\section*{Retiming comes within one gate delay of ideal skew: margin comments}

The annotated line concerns a clocked circuit that has a directed cycle of positive delay:
\begin{equation}
T_{\mathrm{skew}}\;\le\;T_{\mathrm{retime}}\;<\;T_{\mathrm{skew}}+d_{\max},
\qquad
T_{\mathrm{skew}}=\max_{C}\frac{d(C)}{w(C)} .
\label{main}
\end{equation}
Here $C$ runs over the directed cycles, $d(C)$ is the gate delay around $C$, $w(C)$ is the number of registers on it, and $d_{\max}$ is the largest delay of a single gate. The comments take the terms of this line one after another.

\paragraph{1. ``Circuit'': the premises.}
The circuit is a finite directed graph, in which parallel edges are allowed. A vertex $v$ is a gate with delay $d(v)\ge 0$, the same from each of its inputs. An edge $e:u\to v$ is a wire without delay that carries an integer number $w(e)\ge 0$ of registers. Every directed cycle carries at least one register, and at least one directed cycle has positive delay. A gate is indivisible: registers sit on edges, never inside a vertex.

Registers are ideal and edge-triggered, with zero setup time and zero clock-to-output delay. Setup constraints are imposed and hold constraints are not. Inputs and outputs are vertices of zero delay. The environment supplies and accepts data at whatever clock offset and latency the circuit asks for, so no edge leads from an output back to an input.

For a path $p$, $d(p)$ sums the delays of all its vertices, both ends included, and $w(p)$ sums the registers on its edges. A path with $w(p)=0$ is called register-free. A single vertex counts as such a path.

\paragraph{2. ``Maximum ratio'': why the maximum exists.}
A graph with a cycle has infinitely many closed walks, but finitely many simple cycles. A closed walk splits into simple cycles $C_1,\dots,C_m$, repetitions allowed, and since every $w(C_i)$ is positive,
\begin{equation}
\frac{\sum_i d(C_i)}{\sum_i w(C_i)}
=\sum_i \frac{w(C_i)}{\sum_j w(C_j)}\,\frac{d(C_i)}{w(C_i)}
\le \max_i\frac{d(C_i)}{w(C_i)} .
\label{mediant}
\end{equation}
The left side is a weighted mean of the ratios of the simple cycles, so the maximum over simple cycles covers all closed walks. Consequently, for every $T\ge T_{\mathrm{skew}}$ and every closed walk $C$,
\begin{equation}
d(C)-T\,w(C)\le 0 .
\label{nopos}
\end{equation}
The cycle of positive delay gives $T_{\mathrm{skew}}>0$, which comment 7 needs when it divides by the period.

\paragraph{3. ``Ideal skew'': no offsets can beat the cycle ratio.}
Ideal skew leaves the registers where they are and gives each register $i$ its own real clock offset $a_i$. Its $n$th clock edge falls at $nT+a_i$. Let a register-free path of delay $D_{ij}$ lead from register $i$ to the next register $j$. Data launched at $nT+a_i$ must arrive by edge $n+1$ of $j$, at $(n+1)T+a_j$:
\begin{equation}
a_i+D_{ij}\le a_j+T .
\label{setup}
\end{equation}
Two neighbouring registers on one edge have $D_{ij}=0$. Now add (\ref{setup}) over the $w(C)$ successive register pairs around a cycle $C$. Each offset occurs once on the left and once on the right and cancels. The delays add up to $d(C)$, because each gate of the cycle lies between one pair of successive registers. What remains is $d(C)\le w(C)\,T$. Every feasible skewed period therefore satisfies $T\ge T_{\mathrm{skew}}$.

\paragraph{4. ``Ideal skew'': offsets that attain the ratio.}
The converse needs a construction. Fix $T\ge T_{\mathrm{skew}}$ and give an edge $e:u\to v$ the weight $d(u)-T\,w(e)$. Let $s(v)$ be the largest total weight of a walk that ends at $v$, where the empty walk counts as zero. By (\ref{nopos}), cutting a closed part out of a walk does not lower its total weight. The maximum can therefore be taken over the finitely many simple paths, and $s(v)$ is finite. Extending a best walk to $u$ by the edge $e$ gives a walk to $v$, hence
\begin{equation}
s(v)\ge s(u)+d(u)-T\,w(e)\qquad\mbox{for every edge } e:u\to v .
\label{pot}
\end{equation}
The number $s(v)$ serves as the time, relative to the start of a cycle, at which gate $v$ has all its operands. Accordingly, inputs are supplied at their own $s$. Number the registers on $e:u\to v$ from the tail, $j=1,\dots,w(e)$, and set
\begin{equation}
a_{e,j}=s(u)+d(u)-jT .
\label{offset}
\end{equation}
Two kinds of register pairs must be checked against (\ref{setup}).

Neighbours on one edge satisfy $a_{e,j}=a_{e,j+1}+T$, which is (\ref{setup}) with equality and zero delay.

For the other kind, let the last register of $e:u\to v_0$ feed a register-free path $v_0,\dots,v_k$ that ends at the first register of an edge $e'$ leaving $v_k$. By (\ref{pot}) on $e$, the launching offset is at most $s(v_0)$. By (\ref{pot}) on the register-free edges, $s(v_k)\ge s(v_0)+d(v_0)+\dots+d(v_{k-1})$. Together,
\begin{equation}
a_{e,w(e)}+\sum_{i=0}^{k}d(v_i)\le s(v_k)+d(v_k)=a_{e',1}+T .
\label{check}
\end{equation}
All setup constraints hold. With $T=T_{\mathrm{skew}}$ this shows that the cycle ratio is the smallest period that ideal skew can reach.

\paragraph{5. ``Retimed'': what may change and what may not.}
Retiming keeps one common clock phase and moves registers instead. It assigns an integer $r(v)$ to every vertex and changes the register counts to
\begin{equation}
w_r(e)=w(e)+r(v)-r(u)\qquad\mbox{for } e:u\to v .
\label{retime}
\end{equation}
The assignment is legal if every $w_r(e)\ge 0$. With this sign convention, a positive $r(v)$ takes $r(v)$ registers from each outgoing edge of $v$ and puts $r(v)$ on each incoming edge.

The computed streams survive. Take streams indexed by all integers $n$, and let the retimed gate $v$ produce in cycle $n$ the value that the original gate produced in cycle $n-r(v)$. For this it needs the original output of $u$ from cycle $n-r(v)-w(e)$. The retimed edge delivers what the retimed $u$ produced in cycle $n-w_r(e)$, and its original index is
\begin{equation}
n-w_r(e)-r(u)=n-w(e)-r(v),
\label{stream}
\end{equation}
as required. Streams are merely shifted by whole cycles.

Around a cycle, the terms $r(v)-r(u)$ in (\ref{retime}) cancel, so
\begin{equation}
w_r(C)=w(C).
\label{invariant}
\end{equation}
Every cycle keeps at least one register. A register-free path therefore cannot repeat a vertex, and finitely many such paths are possible. Inputs and outputs are held to the same common phase as the registers. We require that no register-free path be longer than the period; between registers this is (\ref{setup}) with equal offsets. The period of a legal retiming is
\begin{equation}
\Phi(r)=\max\{\,d(p): w_r(p)=0\,\},
\label{period}
\end{equation}
and $T_{\mathrm{retime}}$ is the minimum of $\Phi(r)$ over the legal $r$. The minimum exists because $\Phi$ takes its values in the finite set of delays of simple paths.

\paragraph{6. The left inequality.}
Take a best retiming and any cycle $C$. Its $w(C)$ registers, unchanged in number by (\ref{invariant}), cut the cycle into $w(C)$ stretches. Some may be empty, where two registers share an edge. Each stretch is register-free and has a delay of at most $T_{\mathrm{retime}}$, and each gate of $C$ lies in one stretch. Hence $d(C)\le w(C)\,T_{\mathrm{retime}}$, and the maximum over $C$ gives $T_{\mathrm{skew}}\le T_{\mathrm{retime}}$.

A single gate is itself a register-free path, so $d_{\max}\le T_{\mathrm{retime}}$ as well. The two lower bounds combine to
\begin{equation}
\max(T_{\mathrm{skew}},\,d_{\max})\le T_{\mathrm{retime}} .
\label{lower}
\end{equation}

\paragraph{7. The right inequality: round the skew to whole periods.}
Let $T\ge T_{\mathrm{skew}}$ with $T>0$, and take any numbers $s(v)$ that satisfy (\ref{pot}). Split each into whole periods and a remainder:
\begin{equation}
s(v)=T\,r(v)+\rho(v),\qquad r(v)=\left\lfloor \frac{s(v)}{T}\right\rfloor,\qquad 0\le\rho(v)<T .
\label{split}
\end{equation}
The integers $r(v)$ are the retiming. Inserting (\ref{split}) into (\ref{pot}) and collecting the integer terms by (\ref{retime}) gives
\begin{equation}
T\,w_r(e)\ge \rho(u)-\rho(v)+d(u) .
\label{key}
\end{equation}

\emph{Legality.} Since $\rho(u)\ge 0$, $d(u)\ge 0$ and $\rho(v)<T$, the right side of (\ref{key}) exceeds $-T$. Thus $w_r(e)>-1$, and an integer greater than $-1$ is at least $0$.

\emph{Period.} If $w_r(e)=0$, then (\ref{key}) becomes $\rho(v)\ge\rho(u)+d(u)$. Let $v_0,\dots,v_k$ be a register-free path of the retimed circuit. Adding this inequality along its edges gives $d(v_0)+\dots+d(v_{k-1})\le\rho(v_k)-\rho(v_0)$. The last gate is not in that sum and has to be added:
\begin{equation}
\sum_{i=0}^{k}d(v_i)\le\rho(v_k)-\rho(v_0)+d(v_k)<T+d_{\max} .
\label{upper}
\end{equation}
This is where the one gate delay comes from. The remainder fixes when the last gate starts, within the period $T$, and the gate may finish after the period has ended. There are finitely many register-free paths, so their maximum also lies strictly below the bound:
\begin{equation}
T_{\mathrm{retime}}\le\Phi(r)<T+d_{\max} .
\label{anyT}
\end{equation}
Setting $T=T_{\mathrm{skew}}$, which is positive by comment 2, completes the proof of (\ref{main}).

\paragraph{8. ``A cycle of positive delay'': what the premise protects.}
Suppose instead that the graph has no cycle, or that all its cycles have zero delay, and put $T_{\mathrm{skew}}=0$. Then (\ref{nopos}) holds for every $T>0$, and (\ref{anyT}) gives $T_{\mathrm{retime}}<T+d_{\max}$ for every $T>0$. Hence $T_{\mathrm{retime}}\le d_{\max}$. The single-gate bound gives the opposite inequality, so
\begin{equation}
T_{\mathrm{retime}}=d_{\max}=T_{\mathrm{skew}}+d_{\max} .
\label{acyclic}
\end{equation}
The strict sign in (\ref{main}) fails in this case, and the premise excludes it.

\paragraph{9. ``One gate delay'': no smaller fraction will do.}
Consider a ring of $n=qw+1$ equal gates of delay $\delta>0$ with $w$ registers, where $q\ge1$ and $w\ge1$ are integers. Its cycle ratio is $T_{\mathrm{skew}}=(qw+1)\delta/w$. The $w$ registers leave $w$ stretches for $qw+1$ gates, so one stretch holds at least $q+1$ gates. A placement with one stretch of $q+1$ gates and $w-1$ stretches of $q$ gates attains this.

Retiming reaches that placement. Let $w'(e)$ be the desired counts, set $r=0$ at one gate, and follow the ring with $r(v)=r(u)+w'(e)-w(e)$. The values close after one turn because the two register totals agree. Therefore $T_{\mathrm{retime}}=(q+1)\delta$ and
\begin{equation}
T_{\mathrm{retime}}-T_{\mathrm{skew}}=\delta\left(1-\frac1w\right) .
\label{sharp}
\end{equation}
For any constant $c$ with $0\le c<1$, a ring with $w>1/(1-c)$ has a difference greater than $c\,d_{\max}$. The coefficient 1 of $d_{\max}$ in (\ref{main}) cannot be lowered.

\paragraph{10. Illustration: a recursive filter with indivisible multipliers.}
The filter $y(n)=f(n)+c\,y(n-2)$ is to compute three successive samples in each clock cycle. Write $y_i(k)=y(3k+i)$ and $f_i(k)=f(3k+i)$ for $i=0,1,2$. Then
\begin{equation}
\begin{array}{l}
y_0(k)=f_0(k)+c\,y_1(k-1),\\
y_1(k)=f_1(k)+c\,y_2(k-1),\\
y_2(k)=f_2(k)+c\,y_0(k).
\end{array}
\label{filter}
\end{equation}
Multiplier $M_i$ and adder $A_i$ compute $y_i$. The model assumes a multiplier delay $d_M$ of 0.7 ns and an adder delay $d_A$ of 0.3 ns. The feedback forms one ring,
\begin{equation}
M_0\to A_0\to M_2\to A_2\Rightarrow M_1\to A_1\Rightarrow M_0 ,
\label{ring}
\end{equation}
where a double arrow carries one register and a single arrow none.

\emph{Before any change.} With a common phase, the longest register-free path is $M_0,A_0,M_2,A_2$, and the period is $2(d_M+d_A)$, or 2 ns.

\emph{Ideal skew.} The ring is the one cycle of the graph, so
\begin{equation}
T_{\mathrm{skew}}=\frac{3(d_M+d_A)}{2},
\label{exskew}
\end{equation}
which is 1.50 ns. Start with $s(M_0)=0$ and take (\ref{pot}) with equality along the ring. The values close after one turn, and their whole periods follow from (\ref{split}):
\begin{equation}
\begin{array}{c|cccccc}
v & M_0 & A_0 & M_2 & A_2 & M_1 & A_1\\ \hline
s(v)\ \mbox{in ns} & 0 & 0.7 & 1.0 & 1.7 & 0.5 & 1.2\\
r(v) & 0 & 0 & 0 & 1 & 0 & 0
\end{array}
\label{table}
\end{equation}
By (\ref{offset}), the register between $A_2$ and $M_1$ is clocked 0.5 ns late, and the one between $A_1$ and $M_0$ has zero offset.

\emph{Retiming.} The single nonzero entry $r(A_2)=1$ moves the register behind $A_2$ to the edge in front of it:
\begin{equation}
M_0\to A_0\to M_2\Rightarrow A_2\to M_1\to A_1\Rightarrow M_0 .
\label{newring}
\end{equation}
The input vertex has $s=0$ and $r=0$, so the wire that brings $f_2$ to $A_2$ also gains a register. The output vertex has $s=s(A_2)+d_A$, which is 2.0 ns, and hence $r=1$. The wires from $A_0$ and $A_1$ to the output gain one register each, and all three samples leave one cycle later than before.

The two stretches of the ring take $2d_M+d_A$ and $d_M+2d_A$. Register-free paths from the input or to the output run along parts of these stretches and are no longer. The period is therefore $2d_M+d_A$, or 1.70 ns.

No retiming does better. Two registers cut the ring into two stretches, and three multipliers must share them. One stretch thus contains two multipliers and the adder between them, which already takes $2d_M+d_A$. Hence
\begin{equation}
T_{\mathrm{retime}}-T_{\mathrm{skew}}=2d_M+d_A-\frac{3(d_M+d_A)}{2}=\frac{d_M-d_A}{2} .
\label{exgap}
\end{equation}
In this model, retiming misses ideal skew by 0.200 ns. The bound (\ref{main}) allows a miss of less than one multiplier delay, 0.7 ns, and thus places the retimed period below 2.20 ns.

The retimed period coincides with ideal skew at $d_M=d_A$ and pulls away from it as the multipliers become slower, but it stays below the bound $T_{\mathrm{skew}}+d_M$ throughout. The plot shows these three periods against $d_M\ge d_A$, with the adder delay held at 0.3 ns; the vertical line marks the multiplier delay used above.

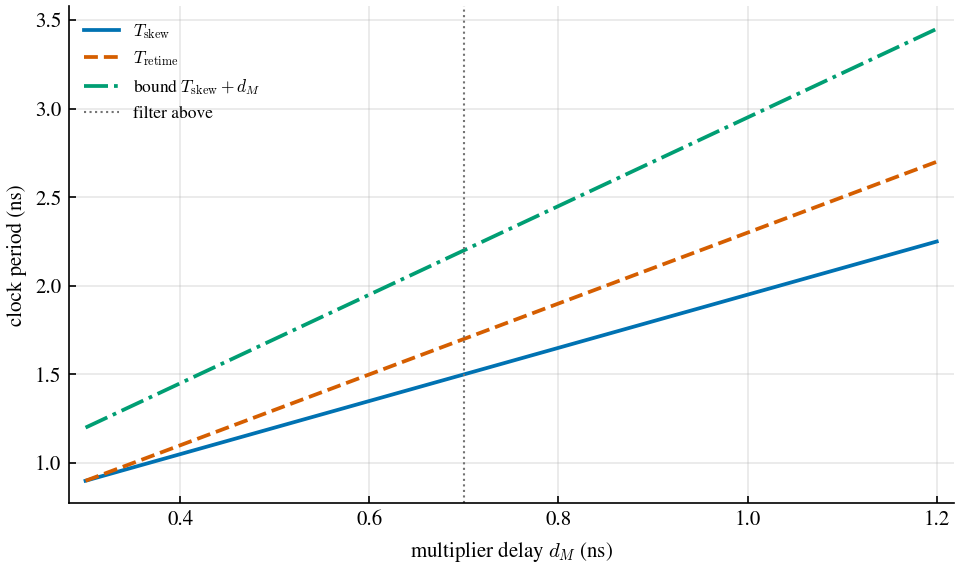

